# Altermagnetic spin splitting: classification and two-site model

**Conventions.** The order is collinear along $z$, spin–orbit coupling is absent, and $s=+1,-1$ stands for spin up and down. The bands $E_{ns}(\mathbf k)$ are numbered by increasing energy within each spin, and the splitting is
$$\Delta_n(\mathbf k)=E_{n\uparrow}(\mathbf k)-E_{n\downarrow}(\mathbf k).$$
In a symbol $[R\Vert g]$, $R$ acts on spin alone and $g$ on space alone. $C_2$ is a half turn of the spin about an axis normal to $z$, so it exchanges up and down. $G$ is the Laue group, that is, the crystal point group with inversion $I$ added where it is missing.

## Problem 1. How the splitting transforms

Each spin sees the Hamiltonian $h_s=p^2/2m+V_s(\mathbf r)$ with real $V_s$. Some space operations of the crystal leave $V_\uparrow$ and $V_\downarrow$ unchanged; the others, of which there is at least one, exchange them. Find the transformation law of $\Delta_n$, and show that it vanishes if a translation or an inversion exchanges the two potentials.

**Solution.** Let $\chi(g)=+1$ if the operation with point part $g$ preserves the potentials, and $\chi(g)=-1$ if it exchanges them. The operation carries an eigenfunction of $h_s$ at $\mathbf k$ into one of $h_{\chi(g)s}$ at $g\mathbf k$ with the same energy. Hence
$$E_{n,\chi(g)s}(g\mathbf k)=E_{ns}(\mathbf k),\qquad \Delta_n(g\mathbf k)=\chi(g)\,\Delta_n(\mathbf k).$$

Since $h_s$ is real, complex conjugation carries a solution at $\mathbf k$ into one at $-\mathbf k$ with the same spin and energy. Therefore $\Delta_n(-\mathbf k)=\Delta_n(\mathbf k)$.

A translation has point part $E$. If it exchanges the potentials, then $\Delta_n(\mathbf k)=-\Delta_n(\mathbf k)=0$. If an inversion exchanges them, then $\Delta_n(-\mathbf k)=-\Delta_n(\mathbf k)$, and evenness again gives $\Delta_n=0$.

In the remaining cases $\chi$ is a well-defined character of $G$ with $\chi(I)=+1$. Its kernel $H$ contains half of the elements of $G$, and the spin group acts on the bands as
$$[E\Vert H]+[C_2\Vert G-H].$$
The splitting thus belongs to the even one-dimensional irrep of $G$ that is $+1$ on $H$ and $-1$ on $G-H$.

## Problem 2. Ten spin Laue groups

Count the pairs $(G,H)$. Two pairs are the same if a rotation carries $G$ into itself and one $H$ into the other.

**Solution.** A Laue group is $G=P\times\{E,I\}$, where $P$ is one of the eleven rotation groups 1, 2, 222, 4, 422, 3, 32, 6, 622, 23, 432. Because $\chi(I)=+1$, each pair is fixed by a nontrivial map $\chi:P\to\{+1,-1\}$ that respects products. An element of order 3 has $\chi^3=1$, so $\chi=+1$.

- **1, 3, 23:** no map. The group 1 has the identity alone, and the other two are generated by threefold rotations.
- **2, 4, 6:** one map each, with $\chi=-1$ on the generator.
- **32:** one map, with $\chi=-1$ on the twofold axes.
- **432:** one map. The threefold rotations generate 23, which is half of the group, and the other half gets $-1$.
- **222:** three maps, which a relabelling of the axes carries into each other. They count as one.
- **422 and 622:** three maps each. One is $+1$ on the main rotation and $-1$ on all transverse twofold axes. The other two are $-1$ on the main rotation and differ in which set of transverse axes gets $+1$. A turn about the main axis, by $\pi/4$ or $\pi/6$, exchanges these two. Each group therefore counts two.

The total is $3+1+1+1+2+2=10$.

## Problem 3. Waves and nodal surfaces

Assume that $\Delta_n$ is analytic at $\mathbf k=0$. For each of the ten groups, find the lowest power of $\mathbf k$ that symmetry permits, and count the nodal surfaces of that term.

**Solution.** Evenness leaves even degrees $l$, and $l=0$ is excluded because a constant is invariant. The harmonics of degree $l$ contain the irrep $\chi$
$$n_l=\frac1{|P|}\sum_{g\in P}\chi(g)\,X_l(\theta_g),\qquad X_l(\theta)=\frac{\sin\left[(l+\tfrac12)\theta\right]}{\sin(\theta/2)}$$
times, where $\theta_g$ is the rotation angle. For $l=2,4,6$ the characters are:

| $\theta$ | $l=2$ | $l=4$ | $l=6$ |
|---|---|---|---|
| $0$ | 5 | 9 | 13 |
| $\pi$ | 1 | 1 | 1 |
| $2\pi/3$ | −1 | 0 | 1 |
| $\pi/2$ | −1 | 1 | −1 |
| $\pi/3$ | 1 | −2 | 1 |

For $P=622$ with $\chi=+1$ on the subgroup 32, the two sets of transverse axes cancel, and
$$n_l=\tfrac1{12}\left[2l+1+2X_l(2\pi/3)-X_l(\pi)-2X_l(\pi/3)\right],$$
so $n_2=0$ and $n_4=1$. For $P=432$ with subgroup 23,
$$n_l=\tfrac1{24}\left[2l+1+8X_l(2\pi/3)+3X_l(\pi)-6X_l(\pi/2)-6X_l(\pi)\right],$$
so $n_2=n_4=0$ and $n_6=1$. The same sum for the other pairs gives the table below. The main axis is $z$, and $\alpha,\beta$ are real coefficients that symmetry leaves free.

| $G$ | $H$ | Lowest term | Wave | Surfaces |
|---|---|---|---|---|
| $2/m$ | $\bar1$ | $k_z(\alpha k_x+\beta k_y)$ | d | 2 |
| $mmm$ | $2/m$ | $k_xk_y$ | d | 2 |
| $4/m$ | $2/m$ | $\alpha k_xk_y+\beta(k_x^2-k_y^2)$ | d | 2 |
| $4/mmm$ | $mmm$ | $k_x^2-k_y^2$ | d | 2 |
| $4/mmm$ | $4/m$ | $k_xk_y(k_x^2-k_y^2)$ | g | 4 |
| $\bar3m$ | $\bar3$ | $k_zk_x(k_x^2-3k_y^2)$ | g | 4 |
| $6/m$ | $\bar3$ | $k_z[\alpha k_x(k_x^2-3k_y^2)+\beta k_y(3k_x^2-k_y^2)]$ | g | 4 |
| $6/mmm$ | $\bar3m$ | $k_zk_y(3k_x^2-k_y^2)$ | g | 4 |
| $6/mmm$ | $6/m$ | $k_xk_y(k_x^2-3k_y^2)(3k_x^2-k_y^2)$ | i | 6 |
| $m\bar3m$ | $m\bar3$ | $(k_x^2-k_y^2)(k_y^2-k_z^2)(k_z^2-k_x^2)$ | i | 6 |

In the two rows with $\bar3m$, the mirrors of $\bar3m$ include $x\to-x$. Each entry is a product of $l$ distinct real linear factors, and each factor vanishes on one plane. Degrees 2, 4 and 6 (d, g and i waves) therefore have 2, 4 and 6 nodal surfaces through $\mathbf k=0$.

A mirror $g$ in $G-H$ pins its plane at all orders: there $g\mathbf k=\mathbf k$, so $\Delta_n(\mathbf k)=-\Delta_n(\mathbf k)=0$.

## Problem 4. The two-site Hamiltonian

The primitive cell has one magnetic site A and one magnetic site B, each an inversion centre, with one real orbital per site. The orbitals are invariant under the site symmetry, and the operations that exchange A and B carry one orbital into the other. The exchange field shifts spin $s$ by $+sJ$ on A and by $-sJ$ on B. Find the Hamiltonian and its bands.

**Solution.** Let the Pauli matrices $\tau$ act on (A, B), and let the Bloch phases use the true site positions. The A–B element is $\sum_{\mathbf R}t(\mathbf R)e^{i\mathbf k\cdot\mathbf R}$, with real $t$ and with $\mathbf R$ running over the separations. Inversion about A gives $t(-\mathbf R)=t(\mathbf R)$, so the sum is real and no $\tau_y$ term appears:
$$h_s=e_0+t_x\tau_x+(t_z+sJ)\tau_z .$$

Here $e_0$ and $t_z$ are half the sum and half the difference of the nonmagnetic diagonal elements of A and B. An operation in $H$ keeps the sites and one in $G-H$ exchanges them, so
$$e_0(g\mathbf k)=e_0(\mathbf k),\quad t_x(g\mathbf k)=t_x(\mathbf k),\quad t_z(g\mathbf k)=\chi(g)\,t_z(\mathbf k).$$
The function $t_z$ carries the irrep of the splitting. The square of $h_s-e_0$ is $t_x^2+(t_z+sJ)^2$ times the unit matrix, and its trace is zero. Hence
$$E_{s\pm}=e_0\pm S_s,\qquad S_s=\sqrt{t_x^2+(t_z+sJ)^2}.$$

## Problem 5. Size of the splitting

For the upper band, find $\Delta=S_\uparrow-S_\downarrow$ to first order in $t_z$, an upper bound on $|\Delta|$, and the $t_z$ that yields a prescribed $\Delta$.

**Solution.** From $S_\uparrow^2-S_\downarrow^2=4Jt_z$ follows
$$\Delta=\frac{4Jt_z}{S_\uparrow+S_\downarrow}.$$
At $t_z=0$ the denominator is $2\sqrt{t_x^2+J^2}$, so to first order in $t_z$
$$\Delta\simeq\frac{2Jt_z}{\sqrt{t_x^2+J^2}}.$$
The lower band has the opposite sign.

*Bound.* $S_\uparrow$ and $S_\downarrow$ are the lengths of the vectors $(t_x,t_z+J)$ and $(t_x,t_z-J)$, which differ by $(0,2J)$. The triangle inequality gives $|\Delta|\le2|J|$. Since $S_\downarrow$ is also the length of $(t_x,J-t_z)$, the same step gives $|\Delta|\le2|t_z|$. Together,
$$|\Delta|\le2\min(|J|,|t_z|).$$

*Inverse.* Take $J>0$, $t_x\ne0$ and $0<\Delta<2J$. Adding $S_\uparrow+S_\downarrow=4Jt_z/\Delta$ and $S_\uparrow-S_\downarrow=\Delta$ gives $S_\uparrow=2Jt_z/\Delta+\Delta/2$. Squaring,
$$t_x^2+t_z^2+J^2+2Jt_z=\frac{4J^2t_z^2}{\Delta^2}+2Jt_z+\frac{\Delta^2}{4}.$$
The terms $2Jt_z$ cancel, and the positive solution is
$$t_z=\frac\Delta2\sqrt{1+\frac{t_x^2}{J^2-\Delta^2/4}}.$$
It is the one solution, because $\Delta$ grows steadily with $t_z$ from 0 at $t_z=0$ towards $2J$: the function $v/\sqrt{t_x^2+v^2}$ increases with $v$, so $d\Delta/dt_z=(t_z+J)/S_\uparrow-(t_z-J)/S_\downarrow>0$.

## Problem 6. A hexagonal model of CrSb

As a model of metallic CrSb, assume a hexagonal cell with lattice vectors $\mathbf a_1=a(1,0,0)$, $\mathbf a_2=a(-\tfrac12,\tfrac{\sqrt3}2,0)$ and $c\,\hat{\mathbf z}$, and with the sites

- Cr: A at $(0,0,0)$ and B at $(0,0,c/2)$, with opposite moments;
- Sb: $(0,a/\sqrt3,c/4)$ and $(0,-a/\sqrt3,3c/4)$.

Find the spin Laue group, and build $t_x$ and $t_z$ from hopping between Cr sites.

**Solution.** The threefold rotation about $z$, the mirror $x\to-x$ and the inversion, all taken about A, map the crystal onto itself and keep A and B apart. They generate $H=\bar3m$. The mirror $y\to-y$ moves the first Sb site to $(0,-a/\sqrt3,c/4)$, which is empty; a further shift by $c/2$ along $z$ restores the crystal and exchanges A with B. Together with $H$ this operation generates $G=6/mmm$.

The shift by $c/2$ alone puts Sb on empty places, so no translation exchanges A and B. Each inversion of the crystal is the one about A followed by a lattice translation, so none exchanges them either. By Problem 3 the splitting is a g wave with the lowest term $k_zk_y(3k_x^2-k_y^2)$.

*Hopping between A and B.* An amplitude $t_1$ over the separations $\pm c/2$ along $z$ gives
$$t_x=2t_1\cos(k_zc/2).$$

*Hopping within a sublattice.* Take the lattice vectors
$$\mathbf d_1=\sqrt3a(0,1,0),\quad \mathbf d_{2,3}=\sqrt3a\left(\mp\tfrac{\sqrt3}2,-\tfrac12,0\right).$$
The group $\bar3m$ maps the set $\pm(\mathbf d_n+c\hat{\mathbf z})$ onto itself, and likewise the set $\pm(\mathbf d_n-c\hat{\mathbf z})$. The operations in $G-H$ exchange the two sets. Site A may thus have amplitude $w+\delta$ on the first set and $w-\delta$ on the second, and site B then has them interchanged. Half the difference of the diagonal elements is
$$t_z=2\delta\sum_n\left[\cos(\mathbf k\cdot\mathbf d_n+k_zc)-\cos(\mathbf k\cdot\mathbf d_n-k_zc)\right]=-4\delta\sin(k_zc)\,S(\mathbf k),$$
$$S=\sum_n\sin(\mathbf k\cdot\mathbf d_n)=4\sin\frac{\sqrt3k_ya}2\,\sin\frac{(3k_x+\sqrt3k_y)a}4\,\sin\frac{(3k_x-\sqrt3k_y)a}4 .$$

For small $\mathbf k$, $S\simeq\tfrac{3\sqrt3}8a^3k_y(3k_x^2-k_y^2)$ and $\sin(k_zc)\simeq k_zc$, so $t_z\propto k_zk_y(3k_x^2-k_y^2)$, the predicted g wave. The four nodal planes through $\mathbf k=0$ are $k_z=0$, $k_y=0$ and $k_y=\pm\sqrt3k_x$.

*Largest $|t_z|$.* With $\mathbf d_1+\mathbf d_2+\mathbf d_3=0$, write $S=\sin\alpha+\sin\beta-\sin(\alpha+\beta)$. At an extremum $\cos\alpha=\cos\beta=\cos(\alpha+\beta)$. The choice $\beta=-\alpha$ gives $S=0$. The choice $\beta=\alpha$ gives $\cos\alpha=\cos2\alpha$, so $\alpha=0$ or $\pm2\pi/3$, and $S=0$ or $\pm3\sqrt3/2$. Therefore
$$|t_z|\le6\sqrt3\,|\delta|.$$
Equality holds at $\mathbf k^*=\left(0,\ \dfrac{4\pi}{3\sqrt3a},\ \dfrac{\pi}{2c}\right)$, where $S=-3\sqrt3/2$ and $t_z=+6\sqrt3\,\delta$. This point lies two thirds of the way from $\Gamma$ to M in the plane and half of the way from $\Gamma$ to A along $z$.

## Problem 7. A splitting of 1 eV

Prescribe $\Delta=$ 1 eV for the upper band at $\mathbf k^*$. Which exchange field and which hopping asymmetry $\delta$ does the model need?

**Solution.** *Without further parameters.* The bound of Problem 5 requires $|J|\ge\Delta/2$, which is 0.500 eV. Combined with $|t_z|\le6\sqrt3|\delta|$ it also requires
$$|\delta|\ge\frac{\Delta}{12\sqrt3},$$
which is 48.1 meV. Both hold for any $t_1$.

*With assumed parameters.* Take the assumed values $J=$ 1.2 eV and $t_1=$ 0.4 eV.

1. At $\mathbf k^*$, $t_x=2t_1\cos(\pi/4)=\sqrt2\,t_1$, or 0.566 eV.
2. The inverse formula of Problem 5 gives $t_z=$ 0.563 eV.
3. The asymmetry is $\delta=t_z/(6\sqrt3)$, or 54.2 meV.
4. For this $t_z$ the first-order formula gives a splitting of 1.02 eV, against the prescribed 1 eV.

How far can the first-order formula be trusted as $t_z$ grows? The figure compares it with the full splitting of the upper band and with the bound of Problem 5, at fixed $J=$ 1.2 eV and $t_x=$ 0.566 eV. At the $t_z$ of step 2 the first-order line is still close to the full result, but at larger $t_z$ it crosses the bound, while the full splitting levels off towards $2J$.

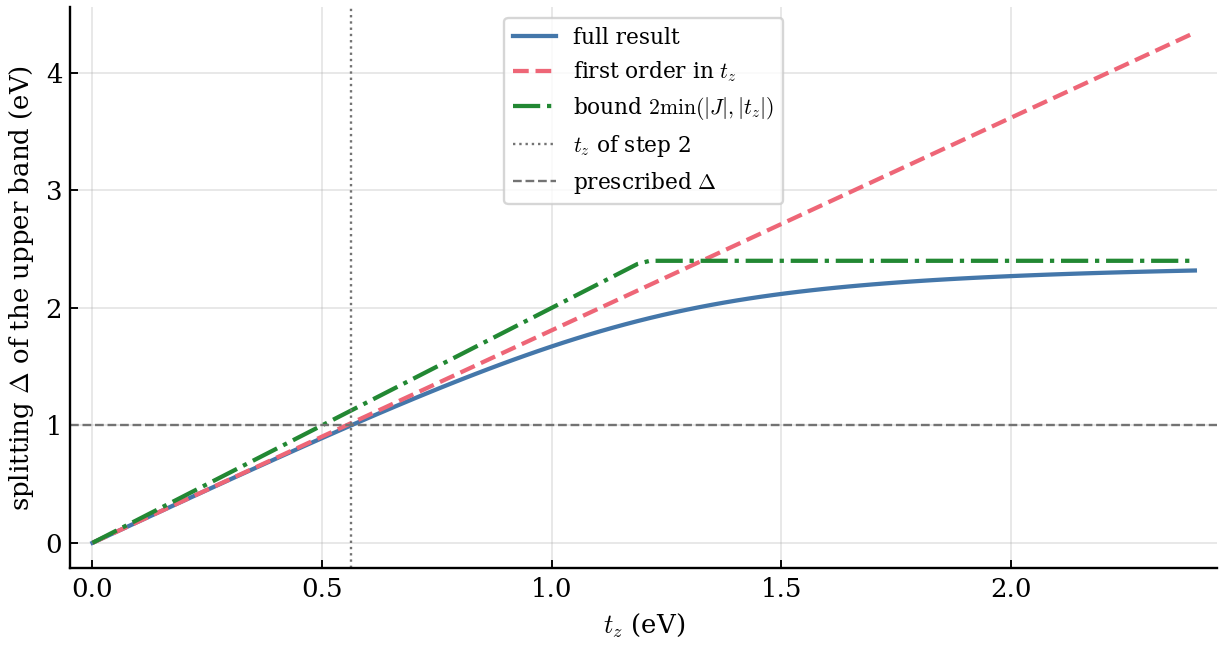

Now turn $\mathbf k$ about the $z$ axis, with $k_z$ and the in-plane length kept as at $\mathbf k^*$. Let $\varphi$ be the angle from $k_x$. Then $t_x$ stays fixed while $S$ changes, and the upper band has the splittings

| $\varphi$ | $\Delta$ (eV) |
|---|---|
| $\pi/2$ | 1 |
| $5\pi/12$ | 0.719 |
| $\pi/3$ | 0 |
| $\pi/4$ | −0.719 |
| $\pi/6$ | −1 |

The zero lies on the nodal plane $k_y=\sqrt3k_x$, and the sign reverses across it. The chemical potential enters none of these formulas, so at fixed $J$ the splitting is the same for every metallic filling of the model. The values of $t_z$ and $\delta$ in steps 2 and 3 belong to the model with the assumed $J$ and $t_1$.